\section*{The nuclear mass matrix of an isolated electronic state and its sum rule}

A molecule consists of $N$ electrons of mass $m$ at positions $\mathbf r_k$ and of nuclei of masses $M_I$ at positions $\mathbf R_I$, all in the laboratory frame. The index $a=(I,i)$ labels a nucleus and a Cartesian direction, $\partial_a=\partial/\partial R_a$ is taken at fixed electron positions, $P_a=-i\hbar\partial_a$, and $\mathsf M$ is the diagonal matrix of the masses $M_a=M_I$. The Hamiltonian is
\begin{equation}
\mathcal H=\sum_a\frac{P_a^2}{2M_a}+H(R),\qquad H(R)=\sum_k\frac{\mathbf p_k^2}{2m}+U(r,R).
\end{equation}
The potential $U$ is a real, spin-independent function, unchanged by a common translation, rotation or inversion of all particles and by the exchange of identical ones. The Coulomb energy has these properties.

The eigenfunctions $\phi_n$ of $H(R)$, with energies $E_n(R)$, are taken to be real, orthonormal, complete and smooth in $R$; sums over $n$ include the continuum. The state $\phi=\phi_0$, of energy $E=E_0$, is bound, nondegenerate and separated by a gap from all other levels in the region of $R$ considered. It need not be the lowest state unless this is stated. Brackets denote integration over the electrons, and surface terms are taken to vanish. The reduced resolvent is
\begin{equation}
G=\sum_{n\ne0}\frac{|\phi_n\rangle\langle\phi_n|}{\Delta_n},\qquad \Delta_n=E_n-E,
\end{equation}
so that $G(H-E)=(H-E)G=1-|\phi\rangle\langle\phi|$.

\subsection*{Problem 1. Ordering the couplings}

Write $\mathcal H$ as a matrix acting on the nuclear functions $\chi_n$ in $\Psi=\sum_n\chi_n(R)\phi_n$. Order its terms in a small parameter $\epsilon$, given that $m/M_a=O(\epsilon^2)$ and that the nuclear kinetic energy, the electronic quantities and their derivatives with respect to $R$ are $O(1)$.

\paragraph{Solution.}
Define $(d_a)_{nl}=\langle\phi_n|\partial_a\phi_l\rangle$. Differentiating the orthonormality relation shows that the real matrix $d_a$ is antisymmetric; in particular $\langle\phi|\partial_a\phi\rangle=0$. On the column of functions $\chi_n$ the momentum acts as $P_a-i\hbar d_a$. Squaring it, and writing $V_a=P_a/M_a$, gives $\mathcal H=H_0+H_1+H_2$ with
\begin{equation}
\begin{aligned}
(H_0)_{nl}&=\Big(\sum_a\frac{P_a^2}{2M_a}+E_n\Big)\delta_{nl},\\
H_1&=-\frac{i\hbar}{2}\sum_a(V_ad_a+d_aV_a),\qquad
H_2=-\sum_a\frac{\hbar^2d_a^2}{2M_a}.
\end{aligned}
\end{equation}
A kinetic energy of order one means $P_a=O(\epsilon^{-1})$ and $V_a=O(\epsilon)$. Hence $H_1=O(\epsilon)$ and $H_2=O(\epsilon^2)$. For an electronic quantity $f(R)$, the commutator $[V_a,f]=-i\hbar(\partial_af)/M_a$ is $O(\epsilon^2)$, so reordering $V_a$ and $f$ costs one further power of $\epsilon$. Within the isolated state $(H_1)_{00}=0$, and antisymmetry and completeness give the diagonal correction
\begin{equation}
(H_2)_{00}=\Phi(R)=\sum_a\frac{\hbar^2}{2M_a}\langle\partial_a\phi|\partial_a\phi\rangle .
\end{equation}

\subsection*{Problem 2. Second-order decoupling}

(a) Remove the coupling of $\phi$ to the other states by a unitary transformation, and show that through order $\epsilon^2$ the nuclei move with a mass matrix $\mathsf M+A(R)$.

(b) Check the result for one coordinate $R$ of mass $M$ and two levels of constant energies $0$ and $\Delta>0$, with eigenvectors $(\cos\gamma R,\sin\gamma R)$ and $(-\sin\gamma R,\cos\gamma R)$.

\paragraph{Solution.}
(a) Choose an anti-Hermitian $S=O(\epsilon)$ whose nonzero elements are
\begin{equation}
S_{n0}=-\frac{1}{\Delta_n}(H_1)_{n0},\qquad S_{0n}=-S_{n0}^\dagger\qquad(n\neq0),
\end{equation}
and expand $e^{-S}\mathcal He^{S}=\mathcal H+[\mathcal H,S]+\tfrac12[[\mathcal H,S],S]+\dots$ as a formal series in $\epsilon$. The commutators of $S_{n0}$ with $E$ and with the nuclear kinetic energy are $O(\epsilon^2)$. Therefore $[H_0,S]_{n0}=-(H_1)_{n0}+O(\epsilon^2)$, which cancels the first-order coupling. The remaining coupling is $O(\epsilon^2)$; a second generator of that order removes it without changing the $00$ element through order $\epsilon^2$.

In the $00$ element $[H_0,S]$ contributes nothing, and the other second-order commutators combine to
\begin{equation}
[H_1,S]_{00}-\tfrac12[H_1,S]_{00}=-\sum_{n\ne0}(H_1)_{0n}\frac1{\Delta_n}(H_1)_{n0}.
\end{equation}
Insert $(H_1)_{n0}=-i\hbar\sum_b\langle\phi_n|\partial_b\phi\rangle V_b+O(\epsilon^2)$ and its adjoint. To order $\epsilon^2$ the sum becomes $-\tfrac12\sum_{ab}V_aA_{ab}V_b$, where
\begin{equation}\label{eq:A}
A_{ab}(R)=2\hbar^2\langle\partial_a\phi|G|\partial_b\phi\rangle
=2\hbar^2\sum_{n\ne0}\frac{\langle\partial_a\phi|\phi_n\rangle\langle\phi_n|\partial_b\phi\rangle}{\Delta_n}.
\end{equation}
This matrix is real and symmetric, has the dimension of mass, and does not contain the nuclear masses. Since $(\mathsf M+A)^{-1}=\mathsf M^{-1}-\mathsf M^{-1}A\mathsf M^{-1}+O(\epsilon^6)$ and $P_aP_b=O(\epsilon^{-2})$, the new term can be absorbed into the kinetic energy:
\begin{equation}\label{eq:Heff}
H_{\rm eff}=\frac12\sum_{ab}P_a\big[(\mathsf M+A)^{-1}\big]_{ab}P_b+E+\Phi+O(\epsilon^3).
\end{equation}

(b) Here $d_{10}=-d_{01}=\gamma$ is constant, so a plane wave of momentum $MV$ reduces $\mathcal H$ to a $2\times2$ matrix of numbers. Its lower eigenvalue is
\begin{equation}
\frac{MV^2}{2}+\frac{\hbar^2\gamma^2}{2M}+\frac\Delta2-\sqrt{\frac{\Delta^2}{4}+\hbar^2\gamma^2V^2}.
\end{equation}
The second term is $\Phi$. The last two terms equal $-\hbar^2\gamma^2V^2/\Delta+O(V^4)$, which is $-\tfrac12AV^2$ with $A=2\hbar^2\gamma^2/\Delta$, as \eqref{eq:A} requires.

\subsection*{Problem 3. Sign and meaning of the added mass}

For a set of nuclear velocities $v_a$ put $\partial_v=\sum_av_a\partial_a$.

(a) Show that $A$ is positive semidefinite if $\phi$ is the ground state.

(b) Suppose also that the spatial function $\phi$ has no nodes. Express $v^{\mathsf T}Av$ through a flow of the probability density $w=\phi^2$, and find lower and upper bounds on it.

\paragraph{Solution.}
(a) From \eqref{eq:A},
\begin{equation}
v^{\mathsf T}Av=2\hbar^2\sum_{n\ne0}\frac{\langle\phi_n|\partial_v\phi\rangle^2}{\Delta_n},
\end{equation}
which is nonnegative when all $\Delta_n>0$. The condition cannot be dropped: the upper level of Problem 2(b) has $A=-2\hbar^2\gamma^2/\Delta$.

(b) Let $\nabla$ be the gradient in all $3N$ electron coordinates, and define a function $u$ by $G\partial_v\phi=(m/\hbar^2)\,u\phi$. The eigenvalue equation of $\phi$ gives
\begin{equation}
(H-E)(u\phi)=-\frac{\hbar^2}{2m\phi}\,\nabla\cdot(w\nabla u).
\end{equation}
Because $(H-E)G\partial_v\phi=\partial_v\phi$, the function $u$ obeys the continuity equation
\begin{equation}\label{eq:cont}
\partial_vw+\nabla\cdot(w\nabla u)=0 .
\end{equation}
An integration by parts then yields
\begin{equation}\label{eq:flow}
v^{\mathsf T}Av=m\int u\,\partial_vw=m\int w\,|\nabla u|^2 .
\end{equation}
Thus $\tfrac12v^{\mathsf T}Av$ is the kinetic energy of the irrotational flow that carries the electron distribution along with the nuclei.

Let $\boldsymbol\Gamma$ be any flux with $\partial_vw+\nabla\cdot\boldsymbol\Gamma=0$, and let $\tilde u$ be any trial function. For every function $\eta$, both $\int\boldsymbol\Gamma\cdot\nabla\eta$ and $\int w\nabla u\cdot\nabla\eta$ equal $\int\eta\,\partial_vw$. Use this in expanding the nonnegative integrals $\int w|\nabla u-\nabla\tilde u|^2$ and $\int|\boldsymbol\Gamma-w\nabla u|^2/w$. The result is
\begin{equation}\label{eq:bounds}
2\int\boldsymbol\Gamma\cdot\nabla\tilde u-\int w|\nabla\tilde u|^2\;\le\;\frac{v^{\mathsf T}Av}{m}\;\le\;\int\frac{|\boldsymbol\Gamma|^2}{w}.
\end{equation}
The two bounds differ by $\int|\boldsymbol\Gamma-w\nabla\tilde u|^2/w$. The upper one is attained if and only if $\boldsymbol\Gamma/w$ is a gradient.

\subsection*{Problem 4. The total mass}

Return to a general isolated state, and let $\mathbf X=\sum_k\mathbf r_k$.

(a) Sum $A_{Ii,Jj}$ over one nucleus, and then over both.

(b) Find the conserved total momentum of the classical motion generated by \eqref{eq:Heff}, and the mass that belongs to it.

\paragraph{Solution.}
(a) A common translation of electrons and nuclei leaves $H$ unchanged, and with it the real, nondegenerate function $\phi$. Hence $\sum_I\partial_{Ii}\phi=-\sum_k\partial\phi/\partial r_{ki}$. Since $U$ commutes with $\mathbf X$, we have $[H,X_i]=-(\hbar^2/m)\sum_k\partial/\partial r_{ki}$, and so
\begin{equation}\label{eq:trans}
\sum_I\partial_{Ii}\phi=\frac{m}{\hbar^2}(H-E)X_i\phi .
\end{equation}
Insert this on the right in \eqref{eq:A}. The factor $H-E$ cancels $G$, and the projector on $\phi$ drops out because $\langle\partial_a\phi|\phi\rangle=0$:
\begin{equation}\label{eq:row}
\sum_JA_{a,Jj}=2m\langle\partial_a\phi|X_j|\phi\rangle=m\,\partial_a\langle X_j\rangle ,
\end{equation}
where $\langle X_j\rangle=\langle\phi|X_j|\phi\rangle$. A second use of \eqref{eq:trans} gives
\begin{equation}
\sum_{IJ}A_{Ii,Jj}=\frac{2m^2}{\hbar^2}\langle\phi|X_i(H-E)X_j|\phi\rangle .
\end{equation}
For real $\phi$ the last bracket is half the expectation value of $[X_i,[H,X_j]]=N\hbar^2\delta_{ij}/m$; this is the Thomas--Reiche--Kuhn sum rule. Therefore
\begin{equation}\label{eq:sum}
\sum_{IJ}A_{Ii,Jj}(R)=Nm\,\delta_{ij}.
\end{equation}
The sum runs over all ordered pairs of nuclei, including $I=J$. The signs of the $\Delta_n$ were not used, so the rule holds for isolated excited states as well.

(b) The Lagrangian belonging to \eqref{eq:Heff} is $L=\tfrac12\dot R^{\mathsf T}(\mathsf M+A)\dot R-E-\Phi$. It is invariant under a common translation of the nuclei, so $\Pi_j=\sum_J\partial L/\partial\dot R_{Jj}$ is conserved. By \eqref{eq:row},
\begin{equation}
\boldsymbol\Pi=\frac{d}{dt}\Big(\sum_JM_J\mathbf R_J+m\langle\mathbf X\rangle\Big).
\end{equation}
The centre of mass of nuclei and electrons together thus moves uniformly. If all nuclei have the same velocity $\mathbf v$, equation \eqref{eq:sum} gives the momentum $M_{\rm tot}\mathbf v$ and the kinetic energy $\tfrac12M_{\rm tot}|\mathbf v|^2$, with
\begin{equation}
M_{\rm tot}=\sum_IM_I+Nm .
\end{equation}
The individual elements of $A$ depend on the geometry, but the translational mass is the total mass of the molecule at every geometry.

\subsection*{Problem 5. Parallel and perpendicular masses of H$_2$}

Take the ground state of two electrons and two protons of mass $M_p$, with the bond vector $\boldsymbol\ell=\mathbf R_2-\mathbf R_1$ along $z$. Reduce the $6\times6$ matrix $A$ by symmetry and by the sum rule, and find the Hamiltonian for vibration and rotation.

\paragraph{Solution.}
Rotations about the bond and reflections in planes containing it make each $3\times3$ block of $A$ diagonal, with equal $xx$ and $yy$ elements. Inversion through the midpoint, combined with exchange of the protons, makes the blocks $11$ and $22$ equal. For each direction, $\lambda={\parallel}$ along $z$ or $\lambda={\perp}$ along $x$ or $y$, there remains a symmetric $2\times2$ matrix with diagonal elements $A_{11}^\lambda$ and off-diagonal elements $A_{12}^\lambda$.

With $N=2$, equation \eqref{eq:sum} reads $A_{11}^\lambda+A_{12}^\lambda=m$. One dimensionless function $\kappa_\lambda(\ell)$ per direction is left:
\begin{equation}\label{eq:block}
A^\lambda=\frac m2\begin{pmatrix}1+\kappa_\lambda&1-\kappa_\lambda\\1-\kappa_\lambda&1+\kappa_\lambda\end{pmatrix}.
\end{equation}
The eigenvalue is $m$ for equal velocities of the protons and $\kappa_\lambda m$ for opposite velocities. By Problem 3(a), $\kappa_\lambda\ge0$.

Let $\mathbf C$ be the midpoint, so that $\mathbf R_{1,2}=\mathbf C\mp\boldsymbol\ell/2$. Each Cartesian direction contributes to the kinetic energy the amount
\begin{equation}
\tfrac12(2M_p+2m)\dot C_\lambda^2+\tfrac12\mu_\lambda\dot\ell_\lambda^2,\qquad
\mu_\lambda=\tfrac12(M_p+\kappa_\lambda m).
\end{equation}
Translation separates with the mass $2M_p+2m$. The inverse mass for the relative motion is $1/\mu_\parallel$ along the bond and $1/\mu_\perp$ across it. In spherical coordinates, for rotational quantum number $K$, equation \eqref{eq:Heff} therefore gives
\begin{equation}\label{eq:radial}
H_{\rm rel}=-\frac{\hbar^2}{2\ell^2}\frac{d}{d\ell}\,\frac{\ell^2}{\mu_\parallel(\ell)}\,\frac{d}{d\ell}
+\frac{\hbar^2K(K+1)}{2\mu_\perp(\ell)\,\ell^2}+E+\Phi .
\end{equation}
Vibration is governed by $\mu_\parallel$ and rotation by $\mu_\perp$.

\subsection*{Problem 6. Both components in a model of H$_2$}

Let two independent electrons occupy, in a singlet, the orbital $\sqrt\rho$, where
\begin{equation}
\rho=\tfrac12(g_1+g_2),\qquad g_I=(2\pi\sigma^2)^{-3/2}e^{-|\mathbf r-\mathbf R_I|^2/2\sigma^2}.
\end{equation}
The model potential is $U=W(\mathbf r_1)+W(\mathbf r_2)+U_0(\ell)$ with $W=(\hbar^2/2m)\nabla^2\sqrt\rho/\sqrt\rho$. The term $U_0$ does not affect $A$ and is chosen to put the minimum of $E+\Phi$ at $\ell_0$. Take the assumed parameters $\sigma=0.5$~\AA{} and $\ell_0=0.75$~\AA.

(a) Find $\kappa_\parallel$ and show that $\kappa_\perp<\kappa_\parallel<1$.

(b) Bracket $\kappa_\perp$ at $\ell_0$.

(c) Give the elements of $A$ and their effect on the harmonic frequency and the rotational constant of the model.

\paragraph{Solution.}
(a) Put the origin at the midpoint, and write $\zeta=z/\sigma$ and $s=\ell/2\sigma$. Then $\rho$ is a product of Gaussians of variance $\sigma^2$ in $x$ and $y$ with the normalised distribution
\begin{equation}
p(\zeta)=\frac{1}{\sqrt{2\pi}}\,e^{-(\zeta^2+s^2)/2}\cosh s\zeta .
\end{equation}
An overbar will denote an average with $p$. Differentiation gives
\begin{equation}
W=\frac{\hbar^2}{2m\sigma^2}\Big[\frac{x^2+y^2}{4\sigma^2}+\frac{(\zeta-s\tanh s\zeta)^2}{4}+\frac{s^2}{2\cosh^2s\zeta}-\frac32\Big].
\end{equation}
This potential grows quadratically, so its spectrum is discrete, and the nodeless eigenfunction $\sqrt\rho$ is its isolated ground state. Problems 3 to 5 therefore apply.

Take $\mathbf v_1=-\mathbf e$ and $\mathbf v_2=\mathbf e$, with $\mathbf e$ a unit vector along $z$ or $x$. By \eqref{eq:block}, $v^{\mathsf T}Av=2m\kappa_\lambda$. Since $w=\rho(\mathbf r_1)\rho(\mathbf r_2)$, the solution of \eqref{eq:cont} is a sum of one-electron functions, and the two electrons contribute equally to \eqref{eq:flow}. Hence $\kappa_\lambda$ obeys \eqref{eq:bounds} with $w$ replaced by $\rho$ and the integrals taken over one electron.

Moving each Gaussian rigidly with its proton produces the admissible flux
\begin{equation}\label{eq:flux}
\boldsymbol\Gamma=\tfrac12(g_2-g_1)\,\mathbf e=\rho\,\mathbf e\tanh s\zeta .
\end{equation}
For $\mathbf e$ along $z$, the field $\boldsymbol\Gamma/\rho$ is a gradient and the upper bound is attained:
\begin{equation}\label{eq:par}
\kappa_\parallel=\overline{\tanh^2s\zeta}<1 .
\end{equation}
For $\mathbf e$ along $x$, the upper bound has the same value, but $\boldsymbol\Gamma/\rho$ has a nonzero curl when $s>0$. Thus $\kappa_\perp<\kappa_\parallel$. At $\ell_0$, where $s=0.750$, quadrature of \eqref{eq:par} gives $\kappa_\parallel=0.3807$.

(b) Choose $\tilde u=xf(\zeta)$, whose gradient is $(f,0,xf'/\sigma)$. The lower bound becomes
\begin{equation}
\kappa_\perp\ge2\,\overline{f\tanh s\zeta}-\overline{f^2+f'^2}.
\end{equation}
Expand $f=\sum_nc_n\zeta^{2n+1}$, starting at $n=0$. The functions $p$ and $p\tanh s\zeta$ are the even and odd parts of a normal distribution of mean $s$ and unit variance. The required averages are therefore its moments, which in terms of generalised Laguerre polynomials are
\begin{equation}
\begin{aligned}
\nu_{2n}&=\overline{\zeta^{2n}}=2^nn!\,L_n^{(-1/2)}(-s^2/2),\\
\nu_{2n+1}&=\overline{\zeta^{2n+1}\tanh s\zeta}=2^nn!\,s\,L_n^{(1/2)}(-s^2/2).
\end{aligned}
\end{equation}
The bound is $2c^{\mathsf T}t-c^{\mathsf T}Dc$, with
\begin{equation}
t_n=\nu_{2n+1},\qquad D_{nl}=\nu_{2n+2l+2}+(2n+1)(2l+1)\,\nu_{2n+2l}.
\end{equation}
It is largest at $c=D^{-1}t$, where it equals $t^{\mathsf T}D^{-1}t$. A single term gives $s^2/(2+s^2)=0.2195$.

For the upper bound take
\begin{equation}
\boldsymbol\Gamma=\rho\,\Big(F,\,0,\,\frac{xf'}{\sigma}\Big),\qquad F=\tanh s\zeta+f''-(\zeta-s\tanh s\zeta)f'.
\end{equation}
Its divergence is $-(x\rho/\sigma^2)\tanh s\zeta$, the same as that of \eqref{eq:flux} with $\mathbf e$ along $x$, so it is admissible. The two bounds then differ by $\overline{(F-f)^2}$. With six terms in $f$, the lower and upper bounds on $\kappa_\perp$, rounded to four decimals, are $0.2286$ and $0.2286$. The lower one is used below.

(c) Equation \eqref{eq:block} gives the model's elements at $\ell_0$:
\begin{center}
\begin{tabular}{lcccc}
\hline
direction & $\kappa_\lambda$ & $A_{11}^\lambda/m$ & $A_{12}^\lambda/m$ & $2(A_{11}^\lambda+A_{12}^\lambda)/m$\\
\hline
parallel & 0.381 & 0.690 & 0.310 & 2\\
perpendicular & 0.229 & 0.614 & 0.386 & 2\\
\hline
\end{tabular}
\end{center}
In \eqref{eq:radial} the harmonic frequency $\omega$ is proportional to $\mu_\parallel(\ell_0)^{-1/2}$, and the rotational constant is $B=\hbar^2/[2\mu_\perp(\ell_0)\ell_0^2]$. Relative to the values $\omega_0$ and $B_0$ for bare protons on the same potential $E+\Phi$,
\begin{equation}
\frac{\omega}{\omega_0}=\Big(1+\kappa_\parallel\frac{m}{M_p}\Big)^{-1/2},\qquad
\frac{B}{B_0}=\Big(1+\kappa_\perp\frac{m}{M_p}\Big)^{-1}.
\end{equation}
With $M_p/m=1836.15$, the frequency of the model is lowered by 104 parts per million and its rotational constant by 124 parts per million.

Attaching one electron mass to each proton amounts to $\kappa_\parallel=\kappa_\perp=1$, that is, to $A_{12}^\lambda=0$. This choice satisfies the sum rule but gives the larger reductions of 272 and 544 parts per million. In the model the mass added to each proton is $m$ in translation, $0.381\,m$ in vibration and $0.229\,m$ in rotation; the off-diagonal elements $A_{12}^\lambda$ account for these differences while the total mass remains $2M_p+2m$.

The bond length $\ell$ controls how much electron mass follows the relative motion of the protons, as the plot of $\kappa_\parallel$ and the six-term lower bound on $\kappa_\perp$ at fixed $\sigma=0.5$ Å shows. Both vanish as the two Gaussians merge and rise towards the translational value $1$ as they separate, with the rotational curve below the vibrational one. Attaching one electron mass to each proton is thus a good approximation in this model only for well separated atoms, far beyond $\ell_0=0.75$ Å.

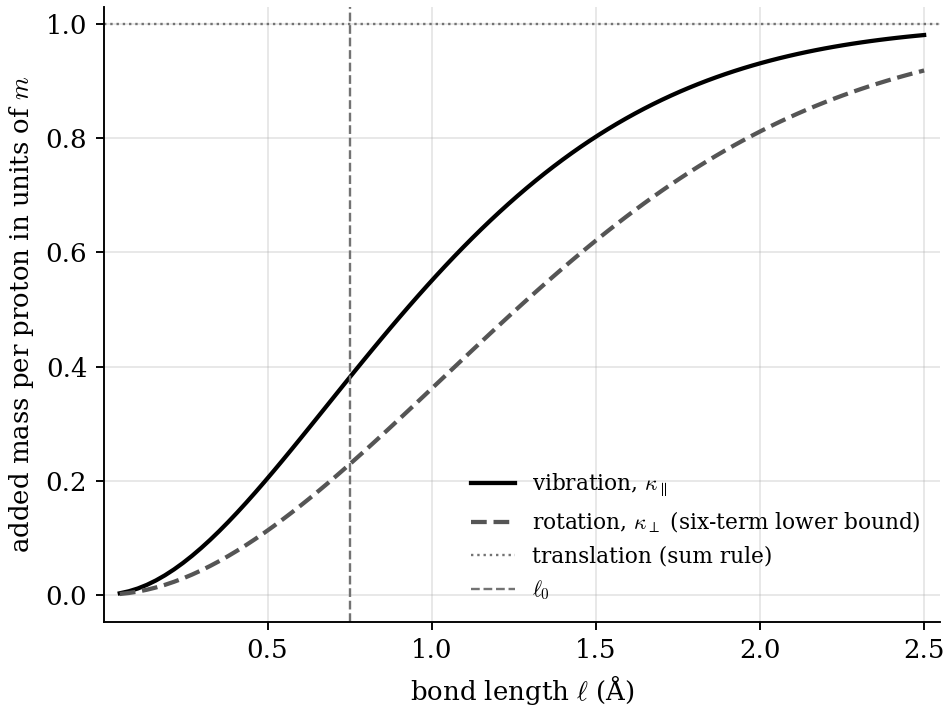

